# Ion energy spread from surface charging during a flat bias pulse

## Model and conventions

- A conducting panel carries a dielectric film of thickness $d$ and relative permittivity $\varepsilon_r$. The series capacitance per area is $C=\varepsilon_0\varepsilon_r/d$.
- $V(t)>0$ is the potential drop from sheath edge to film surface. The negative bias on the panel and the plasma potential are constant during the pulse; $V=V_0$ just after the leading edge.
- Ions are singly charged, start from rest at the sheath edge, cross without collisions, and arrive with energy $eV(t)$. This last premise takes the transit as instantaneous.
- The plasma has no negative ions. Electrons are Maxwellian, with temperature $T$ written as a voltage ($k_BT_e/e$).
- $J>0$ is the constant ion current density. The differential sheath capacitance per area, $c_s$, is held constant during a pulse.

With sheath-edge density $n$, the ion flux is $n\sqrt{eT/M}$ and the electron flux to the surface is $n\sqrt{eT/(2\pi m_e)}\,e^{-V/T}$. They balance at the floating drop

$$V_f=\frac T2\ln\frac{M}{2\pi m_e}.$$

The electron current density is therefore $J e^{-(V-V_f)/T}$. Ion charge raises the surface potential and lowers $V$:

$$(C+c_s)\frac{dV}{dt}=-J\left[1-e^{-(V-V_f)/T}\right].$$

## Dimensional analysis

Let $U_0=V_0-V_f>0$, and let $\Delta V=V_0-V(t)$ be the fall over a pulse of length $t$. The seven quantities $\Delta V,J,t,C,c_s,T,U_0$ are built from three independent dimensions: charge per area, time and voltage. Four groups remain:

$$D=\frac{\Delta V}{T},\quad \tau=\frac{Jt}{(C+c_s)T},\quad y_0=\frac{U_0}{T},\quad \kappa=\frac{c_s}{C}.$$

The balance equation contains $C$ and $c_s$ as a sum, so $D$ depends on $\tau$ and $y_0$ alone. With $y=(V-V_f)/T$,

$$\frac{dy}{d\tau}=-(1-e^{-y})\;\Rightarrow\; e^{y}-1=(e^{y_0}-1)e^{-\tau}.$$

Setting $D=y_0-y$ gives a form symmetric in $\tau$ and $y_0$:

$$1-e^{-D}=(1-e^{-\tau})(1-e^{-y_0}),$$

$$D=-\ln\left(e^{-\tau}+e^{-y_0}-e^{-\tau-y_0}\right),\qquad \Delta E=eTD.$$

## The box limit

Let $y_1=y_0-D$ be the value at the end of the pulse. The rate $1-e^{-y}$ lies between its end values, so

$$1-e^{-y_1}\le \frac D\tau\le 1.$$

For $e^{-y_1}\ll1$ and $\kappa\ll1$ this gives

$$\boxed{\Delta E=\frac{eJt}{C}=\frac{eJtd}{\varepsilon_0\varepsilon_r}}$$

The ion arrival rate is constant, so the normalised energy distribution is the fraction of pulse time spent per unit energy:

$$f(E)=\frac{1}{eT\tau}\,\frac{1}{1-e^{-y}},\qquad y=\frac{E/e-V_f}{T},\quad y_1\le y\le y_0.$$

Under the same two conditions $f$ is a flat box of width $\Delta E$ and height $1/\Delta E$. The electron current raises its low-energy edge by the factor $1/(1-e^{-y_1})$.

## Regimes and leading corrections

**Pulse length.** Expand $D$ at fixed $y_0$:

- Short: $D=(1-e^{-y_0})\tau-\tfrac12e^{-y_0}(1-e^{-y_0})\tau^2+\dots$
- Long: $D=y_0-(e^{y_0}-1)e^{-\tau}+\dots$

The leading terms cross at

$$\tau_c=\frac{y_0}{1-e^{-y_0}},\qquad t_c=\frac{(C+c_s)U_0}{J(1-e^{-y_0})}.$$

For $y_0\gg1$, $\tau_c\to y_0$: the ions have supplied the charge that removes $U_0$. For $y_0\ll1$, $\tau_c\to1$: the surface relaxes with time constant $(C+c_s)T/J$.

**Bias.** Symmetry exchanges $\tau$ and $y_0$:

- Small: $D=(1-e^{-\tau})y_0-\tfrac12e^{-\tau}(1-e^{-\tau})y_0^2+\dots$
- Large: $D=\tau-(e^{\tau}-1)e^{-y_0}+\dots$

The crossover is $y_0=\tau/(1-e^{-\tau})$. Well above it, at fixed $\kappa$, more bias shifts the box without widening it.

**Electron temperature.** Hold $U_0$ and $a=Jt/(C+c_s)$ fixed.

- Low $T$, $a\ne U_0$: $\Delta V=\min(a,U_0)-T e^{-|U_0-a|/T}+\dots$
- Low $T$, $a=U_0$: $\Delta V=a-T\ln2+\dots$
- High $T$: $\Delta V=\dfrac{aU_0}{T}\left[1-\dfrac{a+U_0}{2T}+\dots\right]$

The leading terms cross at $T=\max(a,U_0)$.

**Sheath capacitance.** In the regime $D\simeq\tau$,

- $\kappa\ll1$: $\Delta V=\dfrac{Jt}{C}(1-\kappa+\dots)$
- $\kappa\gg1$: $\Delta V=\dfrac{Jt}{c_s}\left(1-\dfrac1\kappa+\dots\right)$

The crossover is $\kappa=1$. To estimate $c_s$, take a quasi-static Child sheath, with zero field and potential at its edge. Its width $s$ and the ion impact speed $v_0$ at $V_0$ are

$$s^2=\frac{4\varepsilon_0V_0v_0}{9J},\qquad v_0=\sqrt{\frac{2eV_0}{M}}.$$

The wall field is $4V_0/(3s)$. At fixed $J$, $s\propto V_0^{3/4}$, so the wall charge per area $4\varepsilon_0V_0/(3s)$ varies as $V_0^{1/4}$. Differentiation gives

$$c_s=\frac{\varepsilon_0}{3s},\qquad \kappa=\frac{d}{3\varepsilon_rs}\propto \frac{d}{\varepsilon_r}\,J^{1/2}V_0^{-3/4}.$$

**Current and film thickness.** For $y_0\gg1$ and $\kappa\ll1$, the charging crossover is $Jtd/(\varepsilon_0\varepsilon_r)=U_0$. Below it the spread is linear in $J$, $t$ and $d/\varepsilon_r$; above it the spread tends to $eU_0$.

**Transit time.** In the static Child sheath the speed at distance $x$ from the edge is $v_0(x/s)^{2/3}$. Integrating $dx/v$ gives $t_{tr}=3s/v_0$. Since $|dV/dt|\le J/(C+c_s)$, the drop changes during one such time by at most $Jt_{tr}/(C+c_s)$. Compared with the box width, this is the fraction $t_{tr}/t$.

## Numbers: oxygen plasma, polyimide-coated panel

The model has O$_2^+$ ions of mass 32 amu, $J=$ 1 mA/cm², $t=$ 10 µs, $d=$ 10 µm and $V_0=$ 200 V. Assumed parameters are $\varepsilon_r=$ 3 for the film and $T=$ 3 V. The results belong to this model.

| Quantity | Value |
|---|---|
| Floating drop $V_f$ | 13.7 V |
| Film capacitance $C$ | 0.266 nF/cm² |
| $y_0$ | 62.1 |
| $\tau$ | 12.5 |
| Child width $s$ at $V_0$ | 1.65 mm |
| $\kappa$ at $V_0$ | 6.7 × 10⁻⁴ |
| Transit time $t_{tr}$ | 0.143 µs |
| Drop change in one transit, upper bound | 0.537 V |

The spread follows from the full formula, with $c_s$ fixed at its value for $V_0$:

| Pulse length (µs) | $eJt/C$ (eV) | Full $\Delta E$ (eV) | Lowest ion energy (eV) |
|---|---|---|---|
| 10 | 37.65 | 37.62 | 162.4 |
| 49.5 ($t_c$) | 186.4 | 184.2 | 15.78 |
| 99.0 ($2t_c$) | 372.8 | 186.3 | 13.70 |

The first pulse lies in the box regime: $e^{-y_1}=$ 3.0 × 10⁻²². At $2t_c$ the spread has reached the bias limit $eU_0=$ 186.3 eV to the printed figures.

Pulse length $t$ is varied in the plot of the full spread and the box limit for O$_2^+$ ions, with $J=$ 1 mA/cm², $d=$ 10 µm, $\varepsilon_r=$ 3, $V_0=$ 200 V and $T=$ 3 V held fixed. The full spread follows the box line until close to $t_c=$ 49.5 µs, then levels off at $eU_0$, while the box line keeps rising.

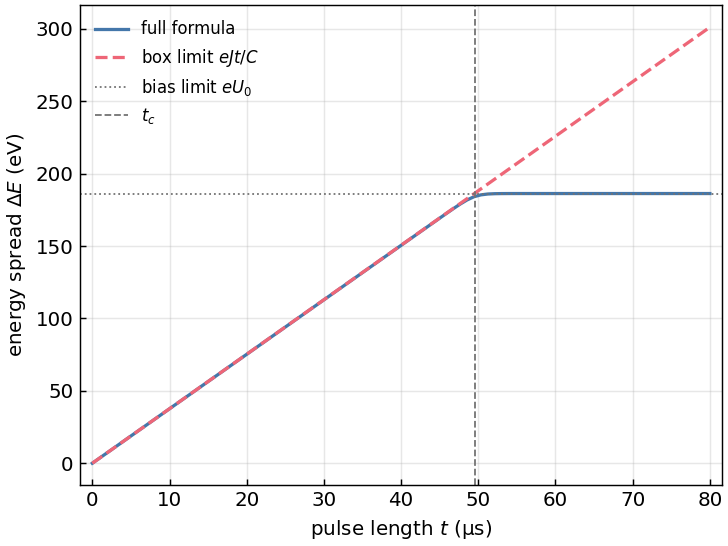

At the given pulse length, thickening the film brings the charging crossover at $d=$ 49.7 µm. The capacitance crossover $\kappa=1$ lies at $d=3\varepsilon_rs=$ 14.9 mm. The bias limit therefore sets in first, and the sheath capacitance does not control the spread at either thickness.